\section*{Question}

\textbf{What replaces the golden rule when the level sits right at a band edge?}

A discrete level is weakly coupled to a continuum. Fermi's golden rule gives a transition probability that grows linearly in time, with a slope proportional to the density of final states at the energy of the level. I want to put the level at the lower edge of the continuum. For a parabolic band the density of states there is infinite in one dimension, jumps in two and vanishes in three, so the rule gives me an infinite rate, an ambiguous rate and no rate at all.

My case is s-wave photodetachment of O$^-$, taken as a negative ion in an oxygen process plasma, by a laser pulse tuned to threshold. If the cross section goes as the square root of the electron's energy, then cross section times photon flux times duration is zero. Does the pulse detach anything, and how does the yield depend on its duration?

\section*{Answer}

The pulse does detach electrons. If the coupling density rises from the edge as $w^s$ with $-1<s<1$, the first-order probability grows as $t^{1-s}$, and an s-wave threshold has $s=1/2$. The eight problems below derive the law, its coefficient and the conditions under which it holds.

The conventions are these. Energies $w$ are measured from the edge, and $\hbar=1$ until Problem 8. The coupling is switched on at time zero and stays constant for a time $t$. ``First order'' means first order in the amplitude, hence second order in the probability. The italic $s$ is an exponent, while the upright s in ``s-wave'' means zero angular momentum.

\subsection*{Problem 1. The probability before the golden rule}

A level $|0\rangle$ of energy $\epsilon$ is coupled to continuum states $|k\rangle$ of energy $w_k$ by matrix elements $V_k=\langle k|V|0\rangle$, and $V$ has no other elements apart from their conjugates. The system starts in $|0\rangle$. Find the first-order probability $P(t)$ of being in the continuum, and evaluate it for a flat continuum without an edge.

\textbf{Solution.} Write the state as $a\,e^{-i\epsilon t}|0\rangle+\sum_k b_k e^{-iw_kt}|k\rangle$. The Schr\"odinger equation becomes
\begin{equation}\label{eq:motion}
i\dot a=\sum_k V_k^*\,e^{-i(w_k-\epsilon)t}\,b_k,\qquad
i\dot b_k=V_k\,e^{i(w_k-\epsilon)t}\,a ,
\end{equation}
with $a(0)=1$ and $b_k(0)=0$. To first order we put $a=1$ in the second equation and integrate:
\begin{equation}
|b_k(t)|^2=|V_k|^2\,\frac{4\sin^2[(w_k-\epsilon)t/2]}{(w_k-\epsilon)^2}.
\end{equation}
Define the coupling density $J(w)=\sum_k|V_k|^2\delta(w-w_k)$. The sum over final states is then
\begin{equation}\label{eq:P}
P(t)=t^2\int J(w)\,f\big((w-\epsilon)t\big)\,dw,\qquad
f(x)=\frac{2(1-\cos x)}{x^2}.
\end{equation}
The function $f$ is even and obeys $f\le1$ and $f\le4/x^2$. An integration by parts turns its area into $2\int_{-\infty}^{\infty}(\sin x/x)\,dx=2\pi$. For a constant $J=J_0$ on the whole axis, therefore,
\begin{equation}\label{eq:golden}
P(t)=2\pi J_0\,t ,
\end{equation}
which is the golden rule. The linear law came from taking $J$ outside an integral whose kernel has a width of order $1/t$ around $w=\epsilon$.

\subsection*{Problem 2. The coupling density at an edge}

Take a band $w=k^2/2m$ in a box of volume $L^d$, with $V_k=gL^{-d/2}$ and constant $g$. The coupling conserves spin, so one spin direction is counted. Find $J(w)$ for $d=1,2,3$.

\textbf{Solution.} The number of states per unit volume with wave number below $k=\sqrt{2mw}$ is $N=k/\pi$, $k^2/4\pi$ and $k^3/6\pi^2$ in the three cases. Since $J=|g|^2\,dN/dw$,
\begin{equation}
J_{d=1}=\frac{|g|^2}{\pi}\sqrt{\frac{m}{2w}},\qquad
J_{d=2}=\frac{|g|^2m}{2\pi},\qquad
J_{d=3}=\frac{|g|^2m^{3/2}}{\sqrt2\,\pi^2}\sqrt w .
\end{equation}
All three have the form
\begin{equation}\label{eq:J}
J(w)=C\,w^s\quad(w>0),\qquad J(w)=0\quad(w<0),
\end{equation}
with $s=d/2-1$. The constant $C$ has the dimension of energy to the power $1-s$. If the matrix element vanishes at the edge as $k^l$, its square supplies a further factor $w^l$, and $s=d/2-1+l$. A two-dimensional band with $l=1$ thus has $s=1$, and a three-dimensional band with $l=1$ has $s=3/2$.

\subsection*{Problem 3. The level at threshold}

Put $\epsilon=0$ and evaluate \eqref{eq:P} with the density \eqref{eq:J}. For which $s$ is the result finite?

\textbf{Solution.} The substitution $x=wt$ takes all the time dependence out of the integral:
\begin{equation}\label{eq:scale}
P(t)=A_s\,C\,t^{1-s},\qquad
A_s=2\int_0^\infty x^{s-2}(1-\cos x)\,dx .
\end{equation}
At small $x$ the integrand goes as $x^s$, which requires $s>-1$. At large $x$ its average over a period goes as $x^{s-2}$, which requires $s<1$.

To find $A_s$ in this range, use Euler's integral in the form
\begin{equation}
x^{s-2}=\frac{1}{\Gamma(2-s)}\int_0^\infty u^{1-s}e^{-ux}\,du .
\end{equation}
The resulting double integral has a nonnegative integrand, so the order of integration may be exchanged. The integral over $x$ is
\begin{equation}
\int_0^\infty e^{-ux}(1-\cos x)\,dx=\frac1u-\frac{u}{1+u^2}=\frac{1}{u(1+u^2)} .
\end{equation}
In the remaining integral the substitution $v=u^2$ gives a beta function, and the reflection formula $\Gamma(p)\Gamma(1-p)=\pi/\sin\pi p$ evaluates it:
\begin{equation}
\int_0^\infty\frac{u^{-s}\,du}{1+u^2}
=\frac12\,\Gamma\Big(\frac{1-s}{2}\Big)\Gamma\Big(\frac{1+s}{2}\Big)
=\frac{\pi}{2\cos(\pi s/2)} .
\end{equation}
Multiplying by $2/\Gamma(2-s)$ gives $A_s$, and so
\begin{equation}\label{eq:main}
\boxed{\,P(t)=\frac{\pi\,C\,t^{1-s}}{\Gamma(2-s)\cos(\pi s/2)},\qquad -1<s<1\,}
\end{equation}
By \eqref{eq:scale} this can also be written $P=A_s\,t\,J(1/t)$. It has the form of the golden rule, with the density taken at an energy $1/t$ above the edge. As time goes on, that energy slides down toward the edge, and the changing value of $J$ bends the linear law.

\subsection*{Problem 4. The three edges}

Specialise \eqref{eq:main} to the bands of Problem 2 and compare the slope $dP/dt$ with the golden rule.

\textbf{Solution.} With $\Gamma(5/2)=3\sqrt\pi/4$, $\Gamma(2)=1$, $\Gamma(3/2)=\sqrt\pi/2$ and $\cos(\pi/4)=1/\sqrt2$,
\begin{equation}\label{eq:three}
P(t)=\begin{cases}
\tfrac43\sqrt{2\pi}\;C\,t^{3/2}, & d=1,\ s=-1/2,\\[3pt]
\pi\,C\,t, & d=2,\ s=0,\\[3pt]
2\sqrt{2\pi}\;C\,t^{1/2}, & d=3,\ s=1/2.
\end{cases}
\end{equation}
In one dimension the slope is finite at each finite time and grows as $t^{1/2}$. The infinite golden-rule rate is the long-time limit of this first-order slope.

In two dimensions the growth is linear, but the slope $\pi C$ is half the value $2\pi C$ that \eqref{eq:golden} gives with the height of the step. The kernel is even and is centred on the step, so half of its area lies over empty energies.

In three dimensions the slope falls as $t^{-1/2}$. It tends to the golden-rule value zero, but its time integral grows without bound. A vanishing golden-rule rate therefore does not imply a vanishing probability.

\subsection*{Problem 5. A cutoff, and the case $s=1$}

Give the continuum a finite width $\Lambda$ by taking $J(w)=Cw^se^{-w/\Lambda}$ for $w>0$, with any $s>-1$. Find $P(t)$ at $\epsilon=0$. When does \eqref{eq:main} return, and what happens for $s\ge1$?

\textbf{Solution.} Differentiating \eqref{eq:P} twice with respect to time removes the denominator:
\begin{equation}
\ddot P=2\int_0^\infty J(w)\cos wt\,dw
=2C\,\Gamma(1+s)\,\mathrm{Re}\,(\Lambda^{-1}+it)^{-1-s}.
\end{equation}
Complex powers and logarithms are taken on the principal branch. Integrating twice with $P(0)=\dot P(0)=0$ gives, for $s\ne0,1$,
\begin{equation}\label{eq:cut}
P(t)=2C\,\Gamma(s-1)\left[\Lambda^{s-1}-\mathrm{Re}\,(\Lambda^{-1}+it)^{1-s}\right].
\end{equation}
For $s<1$ and $\Lambda t\to\infty$ the second term dominates, and $\mathrm{Re}\,(it)^{1-s}=t^{1-s}\sin(\pi s/2)$. The reflection formula gives $-2\Gamma(s-1)\sin(\pi s/2)=A_s$, so \eqref{eq:main} returns for $\Lambda t\gg1$. For $s=0$ one integration gives $\dot P=2C\arctan\Lambda t$, which tends to the slope $\pi C$ of Problem 4.

For $s=1/2$, use $\Gamma(-1/2)=-2\sqrt\pi$ and take the real part of the square root in \eqref{eq:cut}. With $\xi=\Lambda t$ the result is
\begin{equation}\label{eq:rho}
P=2\sqrt{2\pi}\,C\,t^{1/2}\rho(\xi),\qquad
\rho(\xi)=\sqrt{\frac{\sqrt{1+\xi^2}+1}{\xi}}-\sqrt{\frac2\xi}.
\end{equation}
At large $\xi$ the correction factor is $\rho=1-\sqrt{2/\xi}+O(1/\xi)$.

For $s=1$ the first integration gives $\dot P=2Ct/(\Lambda^{-2}+t^2)$, and the second gives
\begin{equation}\label{eq:log}
P(t)=C\ln(1+\Lambda^2t^2)\simeq2C\ln(\Lambda t)\qquad(\Lambda t\gg1).
\end{equation}
The coefficient $2C$ of the logarithm is independent of the cutoff. The cutoff sets the time scale inside the logarithm and cannot be sent to infinity, in agreement with the pole of \eqref{eq:main} at $s=1$.

For $s>1$ the second term in \eqref{eq:cut} dies away, and $P$ levels off at $2C\,\Gamma(s-1)\Lambda^{s-1}$. The exponent $s=1$ thus separates unbounded first-order growth from saturation.

\subsection*{Problem 6. How close is ``at threshold''?}

Return to the density \eqref{eq:J} with $-1<s<1$ and let $\epsilon\ne0$. Show how the golden rule is recovered, and find the effect of a small detuning for $s=1/2$.

\textbf{Solution.} The substitution $x=wt$ now gives
\begin{equation}\label{eq:F}
P(t)=C\,t^{1-s}F_s(\epsilon t),\qquad
F_s(y)=\int_0^\infty x^sf(x-y)\,dx .
\end{equation}
The function $F_s$ is continuous and $F_s(0)=A_s$. The threshold law therefore holds as long as $|\epsilon|t\ll1$.

For $y>0$ put $x=yu$:
\begin{equation}
F_s(y)=2\pi y^s\int_0^\infty u^sD_y(u-1)\,du,\qquad
D_y(v)=\frac{y\,f(yv)}{2\pi}.
\end{equation}
The kernel $D_y$ has unit area on the whole axis and is bounded by $2/(\pi yv^2)$. Outside any fixed interval around $u=1$ the function $u^s/(u-1)^2$ is integrable, so that region contributes at most a constant times $1/y$. The integral consequently tends to the value of $u^s$ at $u=1$, and
\begin{equation}
P(t)\simeq2\pi C\epsilon^s\,t=2\pi J(\epsilon)\,t\qquad(\epsilon t\gg1).
\end{equation}
This is the golden rule. It sets in after a time of order $1/\epsilon$, which becomes infinite as the level approaches the edge. For a level below the edge, $f\le4/x^2$ gives $P\le4C\int_0^\infty w^s(w+|\epsilon|)^{-2}dw$, a finite bound independent of time.

For the slope at $y=0$ take $0<s<1$, differentiate \eqref{eq:F} and integrate by parts. The boundary terms vanish, which leaves $F_s'(0)=sA_{s-1}$. By \eqref{eq:three}, $F_{1/2}'(0)=\tfrac23\sqrt{2\pi}=A_{1/2}/3$, and hence
\begin{equation}\label{eq:detune}
P(t)=2\sqrt{2\pi}\,C\,t^{1/2}\left[1+\frac{\epsilon t}{3}+O(\epsilon^2t^2)\right].
\end{equation}

\subsection*{Problem 7. When is first order enough?}

The expression \eqref{eq:main} exceeds one at long times, so it needs a further condition. At $\epsilon=0$, and with the density of Problem 5, bound the difference between $P$ and the probability $P_{\rm all}=1-|a|^2$ that contains all orders.

\textbf{Solution.} Integrate the second equation of \eqref{eq:motion}, insert it in the first, and integrate once more:
\begin{equation}\label{eq:volterra}
a(t)=1-\int_0^tG(t-t')\,a(t')\,dt',\qquad
G(\tau)=\int_0^\infty J(w)\,\frac{1-e^{-iw\tau}}{iw}\,dw .
\end{equation}
Comparison with \eqref{eq:P} shows that $P=2\,\mathrm{Re}\int_0^tG\,d\tau$. Define the nondecreasing function $\eta(t)=\int_0^t|G|\,d\tau$. Conservation of the norm gives $|a|\le1$, so \eqref{eq:volterra} implies $|a-1|\le\eta$. Writing $a(t')=1+[a(t')-1]$ under the integral then gives
\begin{equation}
a-1=-\int_0^tG\,d\tau+r,\qquad|r|\le\eta^2 .
\end{equation}
Since $P_{\rm all}=-2\,\mathrm{Re}(a-1)-|a-1|^2$, it follows that
\begin{equation}\label{eq:bound}
|P_{\rm all}-P|\le3\eta^2 .
\end{equation}
A sufficient condition for first order is therefore $3\eta^2\ll P$. Both $\eta$ and $P$ are proportional to $C$, so at fixed $t$ and $\Lambda$ a weak enough coupling meets it.

For $s\ne0$ the integral in \eqref{eq:volterra} is $G=-iC\,\Gamma(s)[\Lambda^s-(\Lambda^{-1}+i\tau)^{-s}]$. If $s<0$, the limit $\Lambda\to\infty$ exists and $G$ has a constant phase, with $\mathrm{Re}\,G=|G|\,|\sin(\pi s/2)|$. At the one-dimensional edge this gives $\eta=P/\sqrt2$, the bound is $\tfrac32P^2$, and $P\ll1$ suffices. For $s=0$ one has $G=-iC\ln(1+i\Lambda\tau)$, so that $\eta\le\tfrac12Ct\,[\ln(1+\Lambda^2t^2)+\pi]$.

If $s>0$, the inequality $|1-e^{-iw\tau}|\le2$ gives $|G|\le2\Delta$, where
\begin{equation}\label{eq:Delta}
\Delta=\int_0^\infty\frac{J(w)}{w}\,dw=C\,\Gamma(s)\,\Lambda^s,\qquad
|P_{\rm all}-P|\le12\,\Delta^2t^2 .
\end{equation}

\subsection*{Problem 8. Photodetachment of O$^-$ at threshold}

Model the ion as one electron bound to a fixed neutral core, with a single threshold $E_A$. Assume an orbital $z\chi(r)$ with $\chi$ positive and exponentially decaying, plane waves as final states, and no collisions or plasma fields during the pulse. The light is polarised along $z$ and couples through the dipole operator in the rotating-wave approximation.

Write the cross section just above threshold as $\sigma(E)=\sigma_r\sqrt{E/E_r}$, where $E$ is the electron's energy. The assumed parameters are $E_A$ = 1.5 eV, $\sigma_r$ = 0.01 \AA$^2$ at $E_r$ = 10 meV, and an exponential cutoff with $\hbar\Lambda$ = 0.5 eV. All results below belong to this model. A rectangular pulse of intensity $I$ = 100 kW/cm$^2$ is tuned to $\hbar\omega=E_A$.

(a) Justify the square root and find the detachment probability. (b) Evaluate it for durations of 1, 4 and 16 ps, and check the conditions of Problems 5 to 7. (c) Replace the rectangle by a Gaussian of the same peak intensity and fluence.

\textbf{Solution.} (a) We restore $\hbar$, so that $w$, $\epsilon$ and $\Lambda$ are angular frequencies and $V_k$ is a matrix element divided by $\hbar$. The absorption term of the interaction carries the factor $e^{-i\omega t}$, which leads to \eqref{eq:motion} with $\epsilon=\omega-E_A/\hbar$. The matrix element is proportional to $\int e^{-i\mathbf k\cdot\mathbf r}z^2\chi(r)\,d^3r$. As $k\to0$ this tends to a positive constant independent of direction. The electron therefore leaves in an s-wave, and Problem 2 with $d=3$ and $l=0$ gives $s=1/2$.

The cross section is the golden-rule rate divided by the photon flux, so $2\pi J(E/\hbar)=I\sigma(E)/(E_A+E)$. Near threshold $\sigma$ is thus proportional to $\sqrt E$, and the limit $E\to0$ fixes the coefficient:
\begin{equation}
C=\frac{\gamma}{2\pi}\sqrt{\frac{\hbar}{E_r}},\qquad
\gamma=\frac{I\sigma_r}{E_A}.
\end{equation}
The last line of \eqref{eq:three} gives the probability without cutoff,
\begin{equation}\label{eq:yield}
P_0=\gamma\sqrt{\frac{2\hbar t}{\pi E_r}}
=\frac{It}{E_A}\,\sigma(E_*),\qquad
E_*=\frac{2\hbar}{\pi t}.
\end{equation}
The product of flux, duration and cross section gives the yield once the cross section is taken at $E_*$ instead of at zero. At fixed intensity $P_0$ grows as $t^{1/2}$. At fixed fluence $It$ it falls as $t^{-1/2}$, so the shorter pulse detaches more electrons.

(b) The parameters give $\gamma$ = 416 ms$^{-1}$ and, from \eqref{eq:Delta}, $\Delta=(\gamma/2\pi)\sqrt{\pi\hbar\Lambda/E_r}$ = 830 ms$^{-1}$. The table lists $P_0$, the value $P_\Lambda=P_0\,\rho(\Lambda t)$ with the cutoff factor of \eqref{eq:rho}, and the bound on the relative error of first order.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (ps) & $E_*$ (meV) & $10^9P_0$ & $10^9P_\Lambda$ & $12\Delta^2t^2/P_\Lambda$ (\%)\\
\hline
1 & 0.419 & 85.2 & 80.9 & 0.010\\
4 & 0.105 & 170 & 166 & 0.080\\
16 & 0.0262 & 341 & 336 & 0.63\\
\hline
\end{tabular}
\end{center}

Each fourfold increase in duration doubles $P_0$, where a linear law would quadruple it. With the cutoff the two ratios are 2.05 and 2.03. The cutoff lowers the yield by 5.1\% for the shortest pulse and by 1.3\% for the longest. Higher orders change it by less than one percent for all three pulses.

The linear detuning term in \eqref{eq:detune} reaches one tenth at $\hbar|\epsilon|=3\hbar/(10t)$. This is 0.197 meV for the shortest pulse and 0.0123 meV for the longest, so the tuning has to tighten in proportion to $1/t$.

The detachment probability \eqref{eq:F} is plotted against the detuning $\hbar\epsilon$ for the rectangular pulse of 1 ps at 100 kW/cm$^2$, without cutoff, together with the golden rule. The golden rule gives zero at and below threshold, whereas the first-order yield passes smoothly through $P_0$ = 85.2 parts per billion at $\epsilon=0$ and keeps a tail below the edge. The two curves merge once the detuning exceeds a few times $\hbar/t$ = 0.66 meV.

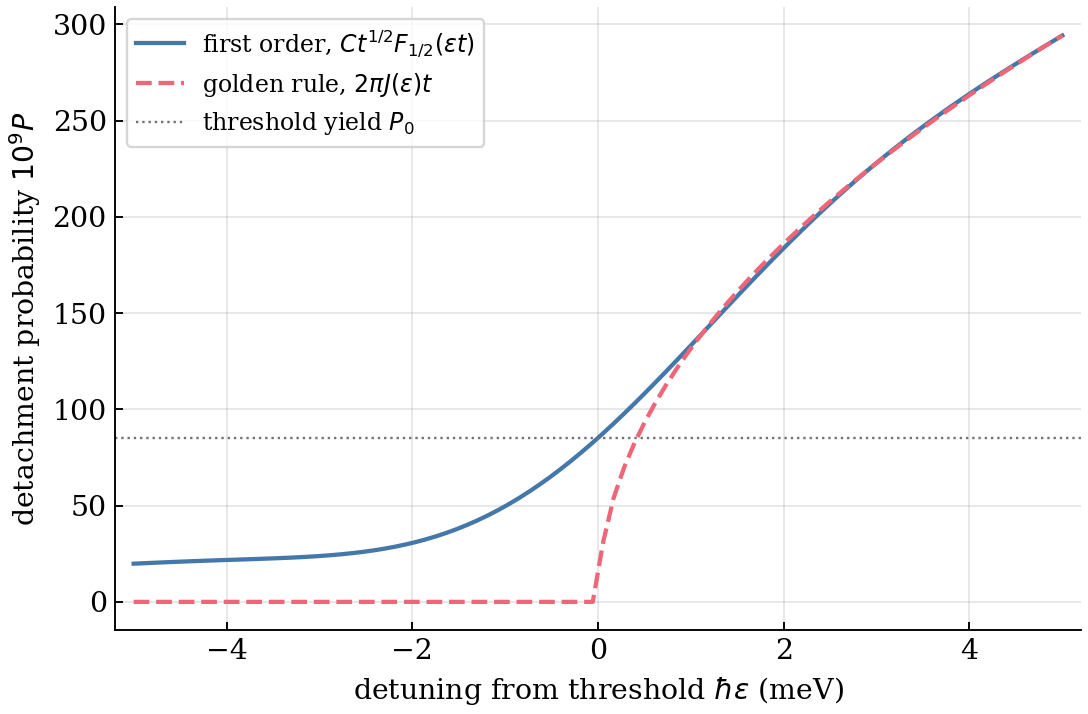

(c) Multiply the coupling by the envelope $q(t')=\exp(-\pi t'^2/2t^2)$, with the ion bound as $t'\to-\infty$. The peak value is one and $\int q^2\,dt'=t$, so peak intensity and fluence match those of the rectangle. The first-order amplitude after the pulse is $-iV_k\int q(t')e^{iw_kt'}dt'$, whose squared modulus is $2|V_k|^2t^2e^{-w_k^2t^2/\pi}$. Without cutoff the sum over final states is
\begin{equation}
P_G=2Ct^2\int_0^\infty w^{1/2}e^{-w^2t^2/\pi}\,dw
=\pi^{3/4}\,\Gamma(3/4)\,C\,t^{1/2}.
\end{equation}
The exponent is unchanged, and the coefficient is 0.577 times that of the rectangular pulse. For $t$ = 1 ps the model ion, for which the golden rule at threshold gives zero, is detached with probability 49.1 parts per billion by the Gaussian pulse and 85.2 parts per billion by the rectangular one, both without cutoff, and both yields grow as the square root of the duration.